# What a photon's direction says about the atom it left

A hydrogen atom sits in the level $3d_{3/2}$, in the sublevel $M=1/2$, where $M$ is its angular momentum along a fixed $z$ axis in units of $\hbar$. It emits one photon and drops to $2p_{1/2}$. The photon flies off at an angle $\theta$ to the $z$ axis and reaches a small detector that accepts both polarizations equally. You know where the detector stands. What can you say about the sublevel $M'$ in which the atom has just landed?

You need three facts:

- Each path down has a label $q=M'-M$. The width of its band in panel (a), measured along a level, is proportional to the squared dipole element $|d_q|^2$ and so to the path's rate, summed over all directions.
- Each value of $q$ has its own fixed distribution over directions. The band width only scales it.
- A photon flying along $z$ carries $+1$ or $-1$ unit of angular momentum about $z$, never zero.

The curves in panel (b) are calculated from nonrelativistic hydrogen orbitals, with the proton's spin left out. Yellow belongs to our atom. Purple belongs to a second atom, which started in $M=3/2$ and serves as a reference.

**Questions**

1. The detector stands on the $z$ axis. Where has the atom landed? Check your answer by comparing the two panels.
2. The detector stands at right angles to the axis. What are the odds between the two landing places?
3. In which direction does catching the photon leave the odds just as they were before you knew its direction?
4. In which direction are the two landing places equally likely?

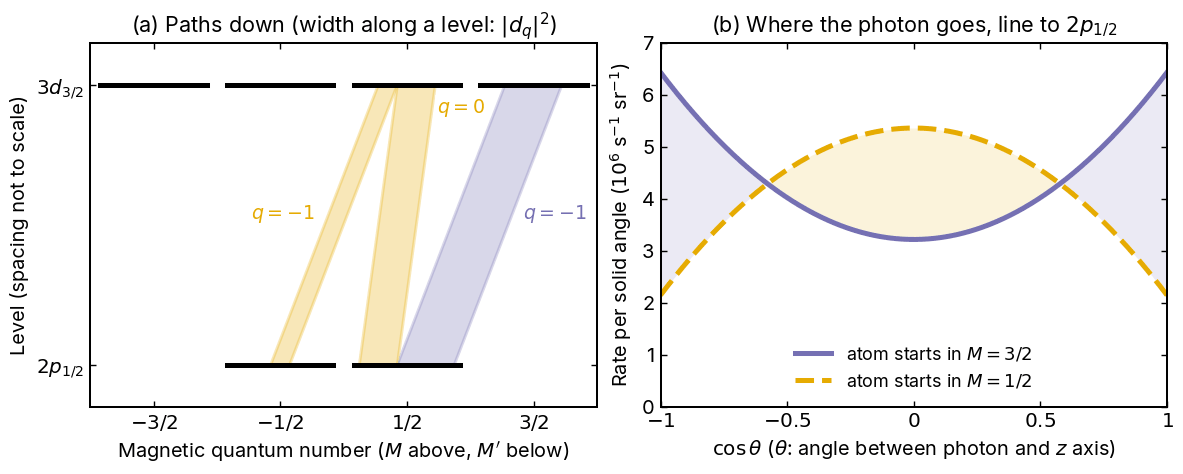

## Solution

**1. On the axis.** Two yellow bands leave $M=1/2$. The wider one has $q=0$: the atom's angular momentum along $z$ doesn't change, so the photon would have to carry none about $z$. A photon flying along $z$ can't do that. It must have come by the narrow band, and the atom is in $M'=-1/2$. The less likely path supplies every photon on the axis.

The check uses the purple atom, which has a single path, also with $q=-1$. Along $z$, then, both atoms emit through the same kind of path, and their rates should differ only by the band widths. In panel (a), the purple band is three times as wide as the narrow yellow one. At either edge of panel (b), the solid curve stands three times as high as the dashed one. Any contribution from $q=0$ would have lifted the dashed curve above that ratio.

This certainty belongs to the model. In real hydrogen, the proton's spin mixes the sublevels while the atom waits to emit, so a photon on the axis is no longer proof of $M'=-1/2$.

**2. At right angles.** The dashed curve now contains both paths, and they have to be separated. The solid curve does this, because it shows the distribution for $q=-1$ alone: from the edge of the panel to the centre, it falls to half its height.

The narrow yellow path must fall in the same proportion. At the edge it accounts for the whole dashed curve, about 2.1 in the units of the axis, so at the centre it contributes about 1.05. The dashed curve reaches about 5.4 there, which leaves

$$5.4-1.05=4.35$$

for $q=0$. The odds are $4.35:1.05$, or about 4 to 1 in favour of $M'=1/2$.

**3. The direction that brings no news.** Before the direction is known, the odds are those of the yellow band widths, 2 to 1 in favour of $M'=1/2$. They stay that way only where equal band widths send equal rates towards the detector, whichever $q$ they have.

Let $f_0$ and $f_1$ be the rates per solid angle, at a given $\theta$, for $q=0$ and $q=-1$, each for a band as wide as the narrow yellow one. Then

$$\text{dashed}=2f_0+f_1,\qquad \text{solid}=3f_1 .$$

The condition $f_0=f_1$ makes the two curves equal, so the answer lies where they cross. Read $\cos\theta$ below the right-hand crossing and take the inverse cosine: the angle is about $55^\circ$. The left-hand crossing gives the same angle measured from the negative $z$ axis. Each crossing stands for a whole cone of directions.

**4. Even odds.** The two landing places are equally likely when $2f_0=f_1$. The dashed curve is then $2f_1$ and the solid one still $3f_1$, so look for the place where the dashed curve has two thirds of the solid curve's height. On the right, this happens between the crossing and the edge, at $\cos\theta\approx0.77$, or $\theta$ near $40^\circ$. The mirror direction on the left does the same.

A detector moved from the axis to the side therefore selects atoms that are first all in $M'=-1/2$, then evenly divided, and finally mostly in $M'=1/2$. All of them started in the same sublevel; the sorting is done by the choice of which photons to catch.